Student: The removal step of an atomic layer etch is supposed to need the ion fluence D = (N/Y₀) ln(1/r), where N is the number of modified sites per area, Y₀ the yield at full coverage and r the fraction left over. I count differently. I must remove N(1 − r) units per area and each ion removes Y₀ of them, so I need N(1 − r)/Y₀. Where does a logarithm come from?

Lecturer: From the ions that land on sites already cleared. We can count them in a model of fluorocarbon-modified SiO₂ under Ar⁺ at 25 eV, with four premises.

First, the modified layer is divided into sites of area 1/N. Each holds one removable unit of modified oxide, and all are occupied at the start.

Second, ions arrive independently at uniformly random positions, as a Poisson process. The fluence D is the expected number of ions per area, so a constant flux J gives D = Jt after a time t.

Third, an ion that hits an occupied site removes that unit with probability Y₀, where 0 < Y₀ ≤ 1, regardless of earlier hits and of the other sites.

Fourth, a cleared site stays as it is: there is no new modification, no redeposition and no sputtering of the oxide underneath. This makes the step self-limited.

Student: Neither the ion energy nor a yield proportional to coverage is on that list.

Lecturer: The energy and the angle of incidence are held fixed and enter through the value of Y₀. Define the yield as the mean number of units removed per incident ion, and the coverage as the fraction of sites occupied. An ion finds an occupied site with probability equal to the coverage, so the yield is Y₀ times the coverage.

Student: Then show it on as few sites as you can.

Lecturer: Take two. A single site is full or empty, so it has no partial coverage at which proportionality could be right or wrong. A patch of two sites has area A = 2/N and three states, with n = 2, 1 or 0 units left. Their yields are Y₀, Y₀/2 and 0.

In a fluence interval dD an ion arrives with probability A dD. The step from 2 to 1 therefore has probability 2(Y₀/N) dD, and the step from 1 to 0 has probability (Y₀/N) dD. Put D₀ = N/Y₀ and x = D/D₀. The probabilities Pₙ of the three states obey

dP₂/dx = −2P₂,
dP₁/dx = 2P₂ − P₁,
dP₀/dx = P₁,

with P₂ = 1 and P₁ = P₀ = 0 at x = 0.

Student: The first equation gives P₂ = e^(−2x). Multiplying the second by eˣ gives d(eˣP₁)/dx = 2e^(−x), and integrating the third gives the rest:

P₂ = e^(−2x),
P₁ = 2e^(−x) − 2e^(−2x),
P₀ = (1 − e^(−x))².

That has two decay constants. Your formula has room for one.

Lecturer: Form the mean coverage θ. The full patch counts as 1 and the half-covered patch as 1/2, so

θ = P₂ + P₁/2 = e^(−2x) + e^(−x) − e^(−2x) = e^(−x).

The faster exponential cancels. Setting θ = r gives x = ln(1/r), or

D = (N/Y₀) ln(1/r).

At that fluence the three probabilities are P₂ = r², P₁ = 2r(1 − r) and P₀ = (1 − r)².

Student: How large are the fluence and the time?

Lecturer: Assume N = 10¹⁵ cm⁻², Y₀ = 0.1 and J = 5 × 10¹⁵ cm⁻² s⁻¹. These are assumed parameters, so the numbers that follow belong to the model and are not measurements on SiO₂. The patch has an area of 0.200 nm², the fluence scale is D₀ = 1.00 × 10¹⁶ cm⁻², and the time scale is D₀/J = 2 s. For three targets:

r = 0.1: D = 2.30 × 10¹⁶ cm⁻², t = 4.61 s,
with P₂ = 0.0100, P₁ = 0.180, P₀ = 0.810.

r = 0.01: D = 4.61 × 10¹⁶ cm⁻², t = 9.21 s,
with P₂ = 1.00 × 10⁻⁴, P₁ = 0.0198, P₀ = 0.980.

r = 0.001: D = 6.91 × 10¹⁶ cm⁻², t = 13.8 s,
with P₂ = 1.00 × 10⁻⁶, P₁ = 0.00200, P₀ = 0.998.

Each further factor of ten in r costs the same added fluence, D₀ ln 10 = 2.30 × 10¹⁶ cm⁻². Keep r = 0.01 as our target from here on.

Student: My N(1 − r)/Y₀ comes to 9.90 × 10¹⁵ cm⁻². What did I count?

Lecturer: The ions that land on occupied sites. Their share of each interval dD is θ, so their fluence is D₀ times the integral of e^(−x) from 0 to ln(1/r), which is D₀(1 − r). They make up the fraction (1 − r)/ln(1/r) of all ions, here 21.5 percent. The others land on cleared sites and remove nothing.

Student: I still distrust the differential equations, because ions come one at a time. A given unit survives one ion on the patch with probability 1 − Y₀/2. After m ions the mean coverage is (1 − Y₀/2)ᵐ, which first falls below the target at m = 90. Your fluence puts AD = 92.1 ions on the patch. Those disagree.

Lecturer: You fixed the number of ions, whereas the second premise fixes its mean, μ = AD. The number m then has the Poisson probability e^(−μ) μᵐ/m!. Average your result over it, summing from m = 0 to infinity:

θ = Σ e^(−μ) [μ(1 − Y₀/2)]ᵐ/m! = e^(−μ) e^(μ − μY₀/2) = e^(−μY₀/2).

Since μ = 2D/N, this is e^(−Y₀D/N) again, with no differential equation used. Your fixed count also approaches it on a large patch. With M sites and m = MD/N ions, the mean coverage is (1 − Y₀/M)^(MD/N), which tends to e^(−Y₀D/N) as M goes to infinity.

Student: Then perhaps the exponential comes from the random arrivals, and the proportional yield has nothing to do with it. Suppose the last unit becomes harder to remove once its neighbour is gone.

Lecturer: Change the third premise so that a hit removes the last unit with probability 2gY₀, where 0 < g < 1 and 2gY₀ ≤ 1. The half-covered patch then has yield gY₀, and g = 1/2 is the proportional case. The equation for P₂ is unchanged, and the next becomes

dP₁/dx = 2P₂ − 2gP₁.

Its solution with P₁ = 0 at the start is P₁ = [e^(−2gx) − e^(−2x)]/(1 − g), so

θ = [e^(−2gx) + (1 − 2g)e^(−2x)]/[2(1 − g)].

At x = 0 the slope is −1 for every g, and the second derivative is 2(1 − g). The function e^(−x) has slope −1 and second derivative 1. Hence θ = e^(−x) requires g = 1/2, which is also the value that cancels the second exponential. On this patch proportionality is both necessary and sufficient.

Student: So the initial removal rate cannot tell these cases apart. How much does the final fluence change?

Lecturer: Assume g = 0.25. Then θ = (2/3)e^(−x/2) + (1/3)e^(−2x), which reaches our target at x = 8.40, against x = 4.61 in the proportional case. The fluence is 8.40 × 10¹⁶ cm⁻², larger by a factor of 1.82, although N, Y₀ and the initial rate are the same.

Making the last unit harder to remove changes the tail of the decay, as you see when the mean coverage of the two-site patch is plotted on a logarithmic scale against the fluence, with D₀ = 1.00 × 10¹⁶ cm⁻² in both cases. The proportional case is a straight line, so every factor of ten costs the same fluence, and it meets the target r = 0.01 at 4.61 × 10¹⁶ cm⁻². The curve for g = 0.25 starts with the same slope but bends toward half that slope, and it reaches the target only at 8.40 × 10¹⁶ cm⁻².

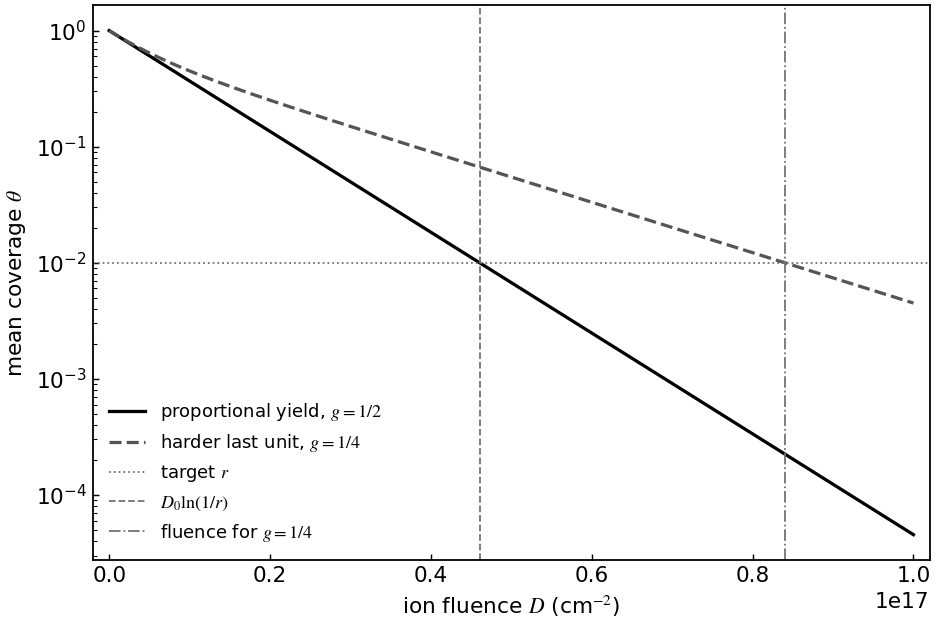

Student: Go back to the original premises. Could the cancellation be an accident of having two sites?

Lecturer: Take M sites, with area M/N. The state with n units has yield Y₀n/M, so it loses a unit with probability (M/N)(Y₀n/M) dD = n dx. Therefore

dPₙ/dx = (n + 1)Pₙ₊₁ − nPₙ,

for n from 0 to M, with zero probability for n = M + 1. Multiply by n and sum, writing ⟨ ⟩ for the average:

d⟨n⟩/dx = ⟨n(n − 1)⟩ − ⟨n²⟩ = −⟨n⟩.

With θ = ⟨n⟩/M this is N dθ/dD = −Y₀θ for every M. Integrating dD = −(N/Y₀) dθ/θ from θ = 1 to θ = r gives D = (N/Y₀) ln(1/r). That is the general statement, and the two-site patch gives the same fluence with no correction for its size.

The full distribution is binomial, as substitution confirms:

Pₙ = C(M, n) θⁿ (1 − θ)^(M − n),

where C(M, n) is the binomial coefficient and θ = e^(−x). For M = 2 it returns your three probabilities.

Student: But r = 0 needs infinite fluence, while my two units are certainly gone at some point. In what sense is the step complete?

Lecturer: The fraction r is a mean over patches. An individual patch finishes at a finite, random fluence with probability 1, because P₀ tends to 1. For two sites the mean of that fluence is D₀ times the integral of 1 − P₀ over x from 0 to infinity, which is 3D₀/2 = 1.50 × 10¹⁶ cm⁻².

For M sites the binomial distribution gives the coverage a standard deviation of √[r(1 − r)/M] about its mean r, and the probability that no unit is left is (1 − r)ᴹ. Take a square contact floor of side 20 nm that receives the fluence D. It has M = 4000 sites. At our target its coverage is 0.01 with a standard deviation of 0.0016, it keeps 40 units on average, and it is fully clear with probability 3.5 × 10⁻¹⁸.

Student: Then if I want that floor clear, I have to choose r differently.

Lecturer: Allow a probability f that at least one unit remains. The condition (1 − r)ᴹ = 1 − f gives r = 1 − (1 − f)^(1/M), and this goes into the same formula. For f = 0.01 you need r = 2.51 × 10⁻⁶, hence D = 1.29 × 10¹⁷ cm⁻² and t = 25.8 s. That is 2.80 times the fluence for our original target.

Student: Does all of this fall if one ion can remove several units?

Lecturer: The law for the mean survives, provided that in every state the mean number removed per ion is Y₀ times the coverage. An interval dD brings (M/N) dD ions on average, each removing Y₀n/M units on average, so d⟨n⟩/dD = −(Y₀/N)⟨n⟩ as before. In this form Y₀ may exceed 1.

The clearing probability does change. Let an ion on the full two-site patch remove both units with probability Y₀/2, and otherwise none. The full patch still has yield Y₀, and it empties with probability A(Y₀/2) dD = dx. Then θ = P₂ = e^(−x), but the patch is clear with probability 1 − r in place of (1 − r)².

So D = (N/Y₀) ln(1/r) gives the fluence for a mean remaining fraction r, with 0 < r ≤ 1, under these premises: full initial coverage, uniform Poisson arrivals, a constant Y₀, a yield proportional to the remaining coverage and no refilling of cleared sites. The clearing probability (1 − r)ᴹ rests on the further premise that the sites are cleared independently.